# Grating truncation rods of etched InGaAs/GaAs quantum wires

## Problem

Long parallel ridges are etched into a (001) GaAs wafer. The X-ray intensity is mapped around the symmetric 004 Bragg point, with the plane of incidence perpendicular to the ridges. Three model samples share the same period, etch depth and ridge width at half height.

- **Sample A** is GaAs throughout and has vertical walls.
- **Sample B** is GaAs throughout. Both walls are tilted by an angle $\beta$ from the vertical, so that the ridge narrows towards the top.
- **Sample C** has the shape of A and contains an InGaAs layer at half height. Each ridge therefore holds one quantum wire between a GaAs pedestal and a GaAs cap.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Period | $P$ | 200 nm | given |
| Ridge width at half height | $w$ | 80 nm | given |
| Etch depth | $h$ | 120 nm | given |
| Wall tilt (B) | $\beta$ | 20° | given |
| InGaAs thickness (C) | $t$ | 5 nm | given |
| X-ray wavelength | $\lambda$ | 0.154 nm | given |
| Cubic lattice parameter of the substrate | $a$ | 0.565 nm | assumed |
| Fractional excess of the vertical plane spacing in InGaAs over that in GaAs (C) | $\varepsilon$ | 0.015 | assumed |

Assume also that both materials have the same Fourier coefficient of electron density for this reflection. The whole ridge keeps the in-plane lattice spacing of the substrate, and the GaAs parts are unstrained. All numerical results belong to this model.

1. Show that the scattering is confined to rods, and find their amplitudes for sample A.
2. For A, calculate the rod spacing, the fringe spacing and the intensities of the first five side rods relative to the first.
3. For B, find the directions of the streaks produced by the walls, and the errors made in reading width and tilt from simple peak measurements.
4. For C, find how the wire changes the rods, and how its effect can be told from that of sloped walls.

## Solution

### Conventions and premises

The $x$ axis runs across the ridges, $y$ along them and $z$ out of the wafer. The groove floors lie at $z=0$, the ridge tops at $z=h$, and one ridge is centred on $x=0$. The grating is perfectly periodic, laterally unbounded and coherently illuminated.

We use kinematical theory: each photon scatters once, refraction is left out, and the polarisation factor is held constant across the map. With the scattering vector $\mathbf Q=\mathbf k_f-\mathbf k_i$ and $|\mathbf k_i|=|\mathbf k_f|=2\pi/\lambda$, the amplitude is defined as

$$\mathcal A(\mathbf Q)=\int\rho(\mathbf r)\,e^{i\mathbf Q\cdot\mathbf r}\,d^3r .$$

The electron density of the etched and deformed crystal is written as

$$\rho(\mathbf r)=s(\mathbf r)\sum_{\mathbf G}\rho_{\mathbf G}\,e^{-i\mathbf G\cdot[\mathbf r-\mathbf u(\mathbf r)]} .$$

Here $\mathbf G$ runs over the reciprocal lattice of the substrate, and the shape function $s$ is 1 in the solid and 0 outside. The vector $\mathbf u$ is the displacement of the material found at $\mathbf r$. Near one Bragg point we keep that point's term and measure the scattering vector from it, $\mathbf q=\mathbf Q-\mathbf G$, with $|\mathbf q|\ll G$:

$$\mathcal A=\rho_{\mathbf G}\int s(\mathbf r)\,e^{i\mathbf G\cdot\mathbf u}\,e^{i\mathbf q\cdot\mathbf r}\,d^3r . \tag{1}$$

Throughout, $\gamma=w/P$ is the duty cycle and $\operatorname{sinc}v=(\sin v)/v$.

### Part 1: the rods and their amplitudes

The product $s\,e^{i\mathbf G\cdot\mathbf u}$ is independent of $y$ and periodic in $x$. At each height it therefore has a Fourier series $\sum_m C_m(z)\,e^{-iq_mx}$, with integer $m$ and

$$q_m=\frac{2\pi m}{P},\qquad C_m(z)=\frac1P\int_{-P/2}^{P/2}s\,e^{i\mathbf G\cdot\mathbf u}\,e^{iq_mx}\,dx . \tag{2}$$

Inserting the series into (1) turns the $x$ and $y$ integrals into delta functions:

$$\mathcal A=(2\pi)^2\rho_{\mathbf G}\,\delta(q_y)\sum_m\delta(q_x-q_m)\,A_m(q_z),\qquad A_m=\int C_m(z)\,e^{iq_zz}\,dz . \tag{3}$$

The scattering is confined to the lines $q_x=q_m$, $q_y=0$, which run parallel to the surface normal. These are the **grating truncation rods**. Since $C_m$ is dimensionless, $A_m$ is a length. The prefactor is common to all rods, so we take $I_m=|A_m|^2$, in nm², as the rod intensity.

In sample A, $\mathbf u=0$. The rod amplitudes then do not depend on $\mathbf G$, and the same pattern surrounds each Bragg point with $\rho_{\mathbf G}\ne0$. The depth integral has two regions.

**Substrate, $z<0$.** The solid fills the period, so $C_0=1$ and all other coefficients vanish. We make the integral converge with a damping factor $e^{\mu z}$ and let $\mu\to0^+$ at $q_z\ne0$:

$$\int_{-\infty}^0e^{(\mu+iq_z)z}\,dz=\frac1{\mu+iq_z}\;\to\;\frac1{iq_z}.$$

**Ridges, $0<z<h$.** The solid occupies $|x|<w/2$, and (2) gives constants that we call $c_m$:

$$c_0=\gamma,\qquad c_m=\frac{\sin(\pi m\gamma)}{\pi m}\quad(m\ne0).$$

Each is multiplied by $\int_0^he^{iq_zz}dz=(e^{iq_zh}-1)/(iq_z)$. Adding the two regions gives

$$A_m=\frac{\sin(\pi mw/P)}{\pi m}\,\frac{e^{iq_zh}-1}{iq_z}\quad(m\ne0), \tag{4}$$

$$A_0=\frac{1-w/P+(w/P)\,e^{iq_zh}}{iq_z}. \tag{5}$$

The side rods, $m\ne0$, receive no contribution from the substrate. The central rod is the sum of waves from two flat surfaces, the groove floors with weight $1-\gamma$ and the ridge tops with weight $\gamma$. The squared moduli are

$$I_m=c_m^2h^2\operatorname{sinc}^2\frac{q_zh}{2},\qquad I_0=\frac{1-4\gamma(1-\gamma)\sin^2(q_zh/2)}{q_z^2}. \tag{6}$$

Parseval's theorem gives $\sum_mc_m^2=\gamma$, so the side rods have $\sum_{m\ne0}c_m^2=\gamma(1-\gamma)$. Summing (6) over all rods then yields $\sum_mI_m=1/q_z^2$, the intensity of an unetched surface. At each $q_z\ne0$, etching redistributes that intensity among the rods and conserves the total.

### Part 2: numbers for sample A

**Bragg point.** The 004 planes are $a/4$ apart, so $G=8\pi/a$ = 44.5 nm⁻¹. With $|\mathbf Q|=(4\pi/\lambda)\sin\theta$, where $2\theta$ is the scattering angle, the Bragg condition is $\sin\theta_B=2\lambda/a$. This gives $\theta_B$ = 33.0°.

**Rod spacing.** From (2),

$\Delta q_x=2\pi/P$ = 2π/(200 nm) = 0.0314 nm⁻¹.

Rocking the sample by an angle $\omega$ from the Bragg position at fixed $2\theta$ gives $q_x=G\sin\omega$. The first side rod is therefore crossed at $\omega=\arcsin[a/(4P)]$ = 0.0405°.

**Fringe spacing.** By (6), each side rod has its main maximum at $q_z=0$ and zeros at the nonzero multiples of

$\Delta q_z=2\pi/h$ = 2π/(120 nm) = 0.0524 nm⁻¹.

The product $q_z^2I_0$ oscillates with the same period. In a symmetric $\theta$–$2\theta$ scan along the central rod, $dq_z=(4\pi/\lambda)\cos\theta\,d\theta$. To first order the angular period is thus $\Delta\theta=\lambda/(2h\cos\theta_B)$ = 0.0439°.

**Rod strengths.** The duty cycle is $\gamma$ = (80 nm)/(200 nm) = 0.40. Equation (6) gives the following values, and the ratios in the last column hold all along the rods.

| $m$ | $c_m$ | $I_m$ at $q_z=0$ (nm²) | $I_m/I_1$ |
|---|---|---|---|
| 1 | 0.303 | 1320 | 1 |
| 2 | 0.0935 | 126 | 0.0955 |
| 3 | −0.0624 | 56.0 | 0.0424 |
| 4 | −0.0757 | 82.5 | 0.0625 |
| 5 | 0 | 0 | 0 |

The fifth rod is absent because $5\gamma$ is an integer.

On the central rod, $q_z^2I_0$ swings between 1 and $(1-2\gamma)^2$ = 0.040. At the first of these minima, $q_z=\pi/h$, we find $I_0$ = 58.4 nm² and $I_1$ = 535 nm². The first side rod is stronger than the central rod there.

**Reading the map backwards.** The rod spacing gives $P$ and the fringe spacing gives $h$. The width follows from the double-angle formula for the sine:

$$\frac{I_2}{I_1}=\cos^2(\pi\gamma). \tag{7}$$

Both intensities in (6) are unchanged when $\gamma$ is replaced by $1-\gamma$. They therefore cannot distinguish ridges 80 nm wide from ridges 120 nm wide at this period.

### Part 3: sloped walls

Put $\tau=\tan\beta$ and measure height from the middle of the ridge, $\zeta=z-h/2$. The half-width of a ridge in sample B is

$$b(\zeta)=\frac w2-\tau\zeta .$$

The top width is $w-h\tau$ = 36.3 nm and the base width is $w+h\tau$ = 124 nm. Both lie between 0 and $P$, so the ridges are separate trapezoids. For $m\ne0$, equation (2) gives

$$C_m=\frac{\sin(q_mb)}{\pi m}=\frac{e^{i\varphi_m}e^{-iq_m\tau\zeta}-e^{-i\varphi_m}e^{iq_m\tau\zeta}}{2\pi im},\qquad\varphi_m=\pi m\gamma .$$

The two exponentials come from the limits $x=+b$ and $x=-b$ of the integral, that is, from the right and left walls. Integrating over $-h/2<\zeta<h/2$ in (3) gives

$$A_m=\frac{h\,e^{iq_zh/2}}{2\pi im}\left[e^{i\varphi_m}S_--e^{-i\varphi_m}S_+\right],\qquad S_\mp=\operatorname{sinc}\frac{(q_z\mp q_m\tau)h}{2}, \tag{8}$$

$$I_m=\left(\frac{h}{2\pi m}\right)^2\left[S_-^2+S_+^2-2S_-S_+\cos2\varphi_m\right]. \tag{9}$$

For $\tau=0$ the two sinc functions coincide and (8) reduces to (4).

**Streak directions.** On rod $m$, the term $S_-$ peaks at $q_z=q_m\tau$ and the term $S_+$ at $q_z=-q_m\tau$. From rod to rod these centres trace two straight lines through the Bragg point:

$$q_z=\pm q_x\tan\beta . \tag{10}$$

The right wall obeys $x+\tau z=\text{constant}$, so its normal points along $(1,\tau)$ in the $xz$ plane. This is the direction of the line with the plus sign, and the left wall gives the other line by reflection. Each wall thus produces an **envelope streak normal to its facet**. The rods stay at $q_x=q_m$ and sample these streaks.

The central lobe of each sinc function extends $2\pi/h$ to either side of its centre. The two lobes cease to overlap when $|q_m|\tau\ge2\pi/h$, or $|m|\ge P/(h\tau)$ = 4.58. They are separate from the fifth rod onward.

**Error in the tilt.** The tail of each wall's term shifts the maximum produced by the other. Since (9) is even in $q_z$, the maxima form pairs $\pm q^*$. Maximising (9) numerically near the streak centre, and forming the apparent tilt $\arctan(q^*/q_m)$, gives:

| $m$ | Streak centre $q_m\tau$ (nm⁻¹) | Maximum $q^*$ (nm⁻¹) | Apparent tilt |
|---|---|---|---|
| 5 | 0.0572 | 0.0494 | 17.4° |
| 10 | 0.114 | 0.113 | 19.7° |

Both readings fall below the true 20°, and the tenth rod comes closer. The fifth rod, absent in sample A, now reaches $I_5$ = 13.1 nm² at its maxima.

**Error in the width.** At $q_z=0$ we have $S_-=S_+$, and (8) becomes $A_m=c_mh\operatorname{sinc}(\pi mh\tau/P)$. Equation (7) is then replaced by

$$\frac{I_2}{I_1}\bigg|_{q_z=0}=\cos^2(\pi\gamma)\,\cos^2\frac{\pi h\tau}{P}. \tag{11}$$

For sample B this ratio is 0.0572. Interpreting it with the vertical-wall formula (7), on the branch $\gamma<1/2$, returns a width of 84.6 nm. That exceeds the true width at half height by 4.63 nm.

### Part 4: the buried wire

In sample C the pedestal and the cap each have thickness $d=(h-t)/2$ = 57.5 nm. Inside the wire, lattice planes that would span a thickness $dz_0$ in GaAs span $dz=(1+\varepsilon)\,dz_0$. The vertical displacement therefore grows with height at the rate

$$\eta=\frac{dz-dz_0}{dz}=\frac{\varepsilon}{1+\varepsilon}.$$

The phase $\mathbf G\cdot\mathbf u$ is zero in the pedestal and $G\eta(z-d)$ in the wire. In the cap it has the constant value $\Phi=G\eta t$.

Because the walls are vertical and this phase is independent of $x$, the coefficient in the ridge region factorises as $C_m(z)=c_m\,e^{i\mathbf G\cdot\mathbf u}$. Equation (3) becomes

$$A_m=c_mL(q_z)\quad(m\ne0),\qquad A_0=\frac1{iq_z}+\gamma L(q_z),$$

where the depth integral runs over pedestal, wire and cap:

$$L=\int_0^de^{iq_zz}dz+\int_d^{d+t}e^{iq_zz+iG\eta(z-d)}dz+e^{i\Phi}\int_{d+t}^he^{iq_zz}dz .$$

Each integral equals the slab thickness times a sinc function times the phase factor at the slab centre. The centres of pedestal and cap lie $(d+t)/2$ below and above the centre of the wire. Taking out the phase at the wire centre combines these two terms into a cosine:

$$L=e^{i(q_zh+\Phi)/2}\left[2d\operatorname{sinc}\frac{q_zd}{2}\,\cos\frac{q_z(d+t)+\Phi}{2}+t\operatorname{sinc}\frac{(q_z+G\eta)t}{2}\right]. \tag{12}$$

The last term is the wire's own amplitude. It is centred at $q_z=-G\eta$ = −0.657 nm⁻¹, on the low-angle side of the substrate point. The first term describes interference between pedestal and cap.

The wire lifts the cap by $\eta t$ = 0.0739 nm, so

$\Phi$ = (44.5 nm⁻¹)(0.0739 nm) = 3.29 rad.

This is close to $\pi$, and pedestal and cap scatter nearly in antiphase at $q_z=0$. There (12) gives $|L|$ = 5.31 nm, against $h$ = 120 nm for sample A. The intensity at the centre of each side rod falls to 0.20 % of its value in A.

Numerical maximisation of $|L|^2$ shows that the main maximum is replaced by two peaks, at $q_z$ = −0.0406 nm⁻¹ and $q_z$ = 0.0371 nm⁻¹. Their heights are 0.53 and 0.52 of the main maximum in A.

**Telling the wire from sloped walls.** Both can split a side rod into two peaks, but they depend differently on the order $m$.

- In sample C, all side rods share the factor $|L|^2$. The peak separation is 0.0777 nm⁻¹ on each rod that is present, the fifth rod remains absent, and (7) still gives the duty cycle up to the exchange of $\gamma$ and $1-\gamma$.
- In sample B, the two streak centres are $2|q_m|\tau$ apart. Their separation grows by 0.0229 nm⁻¹ per order, the fifth rod appears away from $q_z=0$, and the duty cycle must be taken from (11).

Does the splitting of a rod change with its order? The plot shows $m^2I_m$ along the fourth and ninth rods of the three samples, chosen because at $\gamma$ = 0.40 they have the same $m^2c_m^2$, so that their curves coincide for vertical walls. The wire in C splits the main maximum of A into the same two peaks on both rods, whereas the walls of B, tilted by 20°, give peaks that lie much farther apart on the ninth rod than on the fourth.

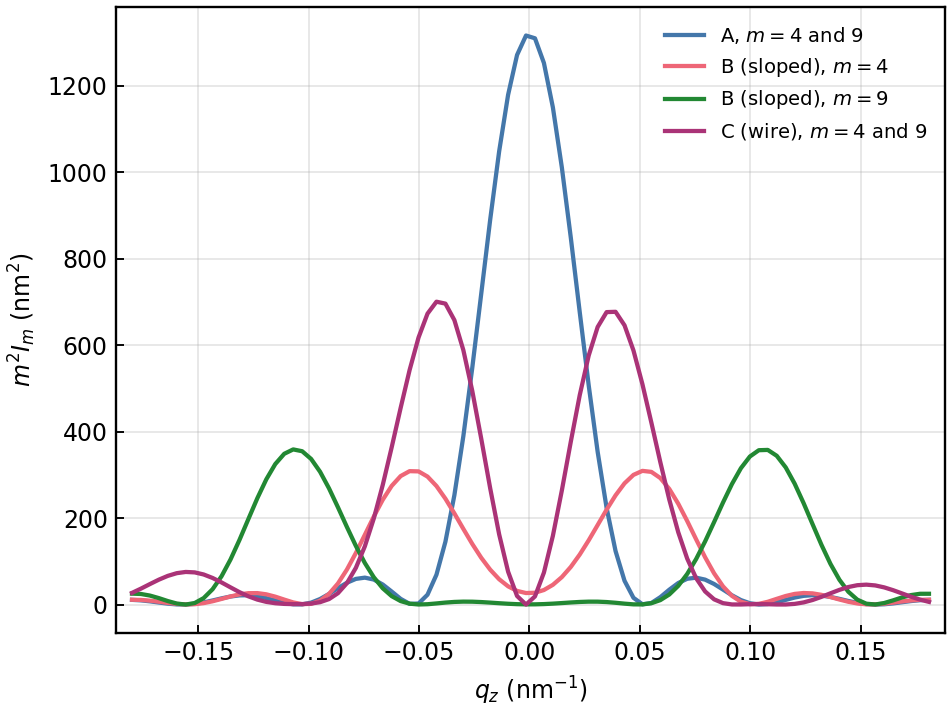

